# Threshold coupling between independent gates with a depleted back surface

In a fully depleted film between two independently biased gates, the back gate shifts the threshold voltage of the front channel. While the back surface stays depleted, the shift is linear:

$$
\frac{dV_{t1}}{dV_{g2}}=-\frac{C_s\,C_{ox2}}{C_{ox1}\,(C_s+C_{ox2})},\qquad C_s=\frac{\varepsilon}{t}.
$$

Here $t$ and $\varepsilon$ are the thickness and permittivity of the film, and $C_{ox1}$, $C_{ox2}$ are the front and back dielectric capacitances per unit area. The derivation solves Poisson's equation in the film, joins the solution to both gates, and imposes the threshold condition at the front surface.

## Premises and conventions

**Geometry.** The coordinate $x$ runs from the front surface, $x=0$, to the back surface, $x=t$. The channel is long, so the potential in a cross-section depends on $x$ alone. The drain bias is vanishingly small, and all voltages are referred to the source.

**Doping and carriers.** The film is p-type with uniform, fully ionized acceptor density $N$, and the channel carriers are electrons. Carriers follow classical Boltzmann statistics with one common Fermi level. The zero of the potential $\psi$ is placed where the hole density would equal $N$. With $q>0$ the elementary charge and $n_0$ the electron density at $\psi=0$,

$$
p=N e^{-q\psi/kT},\qquad n=n_0\,e^{q\psi/kT}.
$$

**Threshold.** The front channel is at threshold when the front surface potential $\psi_1=\psi(0)$ equals a fixed value $\psi_{th}>0$. This value does not depend on the back-gate voltage.

**Depletion.** Wherever $0\le\psi\le\psi_{th}$, the mobile charge is dropped and the charge density is $-qN$. The back surface is called depleted when its potential $\psi_2=\psi(t)$ satisfies $0<\psi_2<\psi_{th}$. When the front is at threshold, the electron density at a depleted back surface is below that at the front, because $n$ increases with $\psi$.

**Dielectrics.** The gate dielectrics contain no space charge. Each interface may carry a fixed sheet charge, $Q_{f1}$ or $Q_{f2}$, which does not change with potential.

## Step 1: the potential in the film

With charge density $-qN$, Poisson's equation is

$$
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon}.
$$

Let $E=-d\psi/dx$ be the field, positive when it points from front to back, and let $E_1=E(0)$. Two integrations from the front surface give

$$
\psi(x)=\psi_1-E_1x+\frac{qN}{2\varepsilon}x^2.
$$

Setting $x=t$ and $\psi(t)=\psi_2$ fixes the front field:

$$
E_1=\frac{\psi_1-\psi_2}{t}+\frac{qNt}{2\varepsilon}.
$$

The field at the back surface follows from $E_2=E_1-qNt/\varepsilon$:

$$
E_2=\frac{\psi_1-\psi_2}{t}-\frac{qNt}{2\varepsilon}.
$$

Define $Q_d=qNt$, the magnitude of the depletion charge per unit area. Multiplication by $\varepsilon$ turns the two fields into

$$
\varepsilon E_1=C_s(\psi_1-\psi_2)+\frac{Q_d}{2},\qquad
-\varepsilon E_2=C_s(\psi_2-\psi_1)+\frac{Q_d}{2}.
$$

The two expressions add up to $Q_d$, as Gauss's law requires for the whole film.

## Step 2: the two gate equations

Let $V_{ox1}$ and $V_{ox2}$ be the voltage drops across the dielectrics, each counted from gate to film surface. With constant work-function terms $\Phi_1$ and $\Phi_2$, the gate voltages are

$$
V_{g1}=\Phi_1+\psi_1+V_{ox1},\qquad V_{g2}=\Phi_2+\psi_2+V_{ox2}.
$$

At the front interface the displacement in the $+x$ direction is $C_{ox1}V_{ox1}$ in the dielectric and $\varepsilon E_1$ in the film. Gauss's law gives

$$
\varepsilon E_1-C_{ox1}V_{ox1}=Q_{f1}.
$$

At the back interface the film lies on the lower-$x$ side. The displacement in the back dielectric is $-C_{ox2}V_{ox2}$, because $V_{ox2}$ is counted from the gate. Hence

$$
-C_{ox2}V_{ox2}-\varepsilon E_2=Q_{f2}.
$$

The fixed charges and work-function terms combine into constant flat-band voltages,

$$
V_{fb1}=\Phi_1-\frac{Q_{f1}}{C_{ox1}},\qquad V_{fb2}=\Phi_2-\frac{Q_{f2}}{C_{ox2}}.
$$

Substituting the dielectric drops and the fields from Step 1 gives

$$
V_{g1}-V_{fb1}=\psi_1+\frac{C_s(\psi_1-\psi_2)+Q_d/2}{C_{ox1}},
$$

$$
V_{g2}-V_{fb2}=\psi_2+\frac{C_s(\psi_2-\psi_1)+Q_d/2}{C_{ox2}}.
$$

Each gate equation contains both surface potentials. The coupling enters through $C_s$.

## Step 3: the threshold voltage

At front threshold $\psi_1=\psi_{th}$. The back-gate equation then has one unknown, $\psi_2$. Multiplying it by $C_{ox2}$ and collecting terms yields

$$
\psi_2=\frac{C_{ox2}(V_{g2}-V_{fb2})+C_s\psi_{th}-Q_d/2}{C_s+C_{ox2}}.
$$

The front-gate equation, evaluated at the same condition, gives the threshold voltage:

$$
V_{t1}=V_{fb1}+\psi_{th}+\frac{Q_d}{2C_{ox1}}+\frac{C_s}{C_{ox1}}(\psi_{th}-\psi_2).
$$

Eliminating $\psi_2$ leaves an explicit function of the back-gate voltage:

$$
V_{t1}=V_{fb1}+\psi_{th}+\frac{Q_d}{2C_{ox1}}
+\frac{C_s\left[C_{ox2}(\psi_{th}+V_{fb2}-V_{g2})+Q_d/2\right]}{C_{ox1}(C_s+C_{ox2})}.
$$

## Step 4: the coupling coefficient

In the last expression $V_{g2}$ appears once, and linearly. All other quantities are constants, so differentiation gives

$$
\boxed{\frac{dV_{t1}}{dV_{g2}}=-\frac{C_s\,C_{ox2}}{C_{ox1}(C_s+C_{ox2})}}
$$

The negative sign means that a more positive back gate lowers the front threshold of this n-channel device. Doping, flat-band voltages and $\psi_{th}$ move the threshold itself but drop out of its slope.

The same result follows from small changes. At threshold the front surface potential is held fixed, and the depletion charge does not change. A change in $V_{g2}$ therefore adds a uniform field to the film:

1. The back dielectric and the film divide the voltage change, so $d\psi_2=C_{ox2}\,dV_{g2}/(C_s+C_{ox2})$.
2. The field in the film changes by $dE=-d\psi_2/t$.
3. The front gate must supply the matching displacement, so $C_{ox1}\,dV_{t1}=\varepsilon\,dE=-C_s\,d\psi_2$.

Combining the first and third relations reproduces the boxed result. The film and back dielectric thus act as two capacitors in series, and their series capacitance is compared with $C_{ox1}$.

For dielectrics of thickness $t_1,t_2$ and permittivity $\varepsilon_1,\varepsilon_2$, the capacitances are $C_{ox1}=\varepsilon_1/t_1$ and $C_{ox2}=\varepsilon_2/t_2$. The coefficient becomes

$$
\frac{dV_{t1}}{dV_{g2}}=-\frac{t_1/\varepsilon_1}{t/\varepsilon+t_2/\varepsilon_2}.
$$

A thinner front dielectric reduces the magnitude of the coupling, while a thinner film or back dielectric increases it.

## Step 5: the back-gate window

The result requires $0<\psi_2<\psi_{th}$. Setting $\psi_2=0$ in the back-gate equation gives the lower edge of the window, and setting $\psi_2=\psi_{th}$ gives the upper edge:

$$
V_{g2}^{\,low}=V_{fb2}-\frac{C_s}{C_{ox2}}\psi_{th}+\frac{Q_d}{2C_{ox2}},
\qquad
V_{g2}^{\,high}=V_{fb2}+\psi_{th}+\frac{Q_d}{2C_{ox2}}.
$$

The width of the window is

$$
\Delta V_{g2}=\psi_{th}\left(1+\frac{C_s}{C_{ox2}}\right).
$$

Multiplying this width by the coupling coefficient gives the threshold change from the lower edge to the upper edge, $-C_s\psi_{th}/C_{ox1}$.

The interior of the film must also be depleted. At threshold the potential can be written as

$$
\psi(x)=(t-x)\left(\frac{\psi_{th}}{t}-\frac{qNx}{2\varepsilon}\right)+\psi_2\frac{x}{t}.
$$

The last term is nonnegative within the window. The first term is nonnegative throughout the film if

$$
t\le W_m,\qquad W_m=\sqrt{\frac{2\varepsilon\psi_{th}}{qN}}.
$$

This thickness condition therefore ensures $\psi\ge0$ everywhere. Since $d^2\psi/dx^2>0$, the potential is convex and cannot exceed the larger of its two end values, so $\psi\le\psi_{th}$ as well. The charge density used in Step 1 is then consistent with the depletion premise at every point of the film.

## Numerical illustration: a germanium film

Consider a model germanium film with a high-k front dielectric and an oxide back dielectric. The film is assigned the bulk static dielectric constant 16.2 at 300 K (compiled value, Ioffe Institute). The remaining data define the model:

| Quantity | Value | Status |
|---|---:|---|
| Film thickness $t$ | 10 nm | given |
| Front dielectric thickness $t_1$ | 4 nm | given |
| Back dielectric thickness $t_2$ | 20 nm | given |
| Acceptor density $N$ | 10¹⁷ cm⁻³ | assumed |
| Front relative permittivity $\varepsilon_1/\varepsilon_0$ | 20 | assumed |
| Back relative permittivity $\varepsilon_2/\varepsilon_0$ | 3.9 | assumed |
| Threshold surface potential $\psi_{th}$ | 0.4 V | assumed |
| Front flat-band voltage $V_{fb1}$ | −0.2 V | assumed |
| Back flat-band voltage $V_{fb2}$ | −0.2 V | assumed |

**Thickness condition.** The limit is $W_m=$ 84.6 nm. The film is thinner than this, so its interior is depleted throughout the window.

**Coupling coefficient.** The capacitance ratios are $C_s/C_{ox1}=$ 0.324 and $C_s/C_{ox2}=$ 8.31. Dividing the numerator and denominator of the boxed result by $C_{ox2}$ gives

$$
\frac{dV_{t1}}{dV_{g2}}=-\frac{C_s/C_{ox1}}{1+C_s/C_{ox2}}.
$$

Its value is −0.0348, or −34.8 mV of threshold shift per volt on the back gate.

Step 4 is illustrated by the magnitude of the coupling coefficient, plotted against the back dielectric thickness $t_2$ for three film thicknesses $t$, with $t_1=$ 4 nm and the relative permittivities of the table and the film held fixed. The coupling weakens as the back dielectric thickens, and at each $t_2$ it is strongest for the thinnest film. The curves draw together toward large $t_2$, so the film thickness makes the greatest difference when the back dielectric is thin.

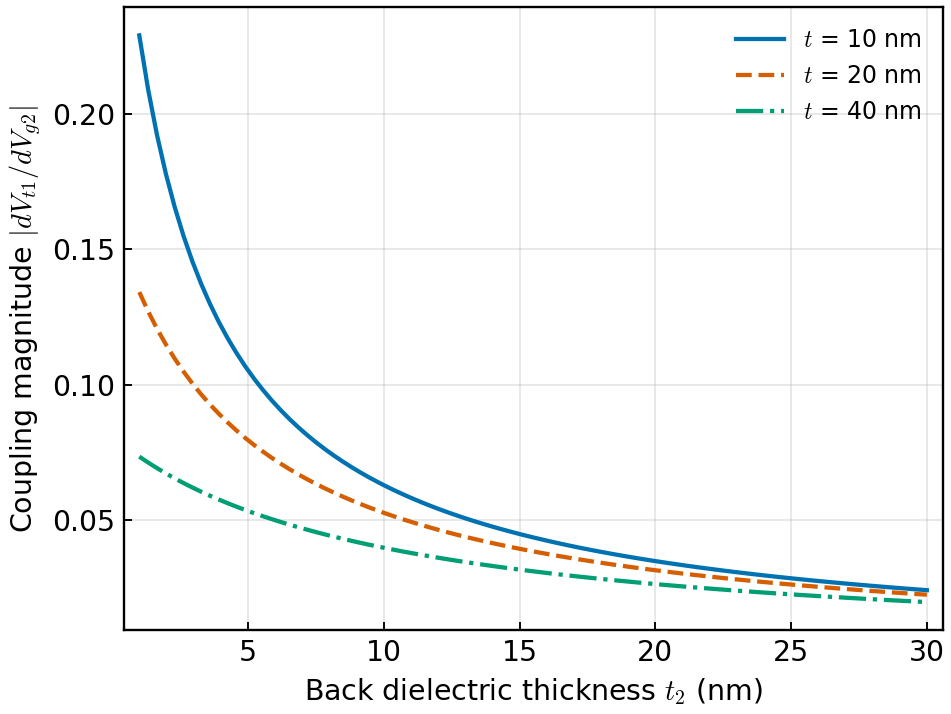

**Back-gate window.** The edges lie at −3.48 V and 0.246 V. Let the back gate move from −1 V to −2 V; both biases lie inside the window.

| $V_{g2}$ (V) | $\psi_2$ at threshold (V) | $p(t)/N$ | $V_{t1}$ (V) |
|---:|---:|---:|---:|
| −1 | 0.266 | 3.4 × 10⁻⁵ | 0.2452 |
| −2 | 0.159 | 0.0022 | 0.2800 |

The hole density at the back surface is below one hundredth of the acceptor density at both biases. The front threshold rises by 34.8 mV, which equals the coupling coefficient times the back-gate change. This shift belongs to the model film with the stated assumed parameters.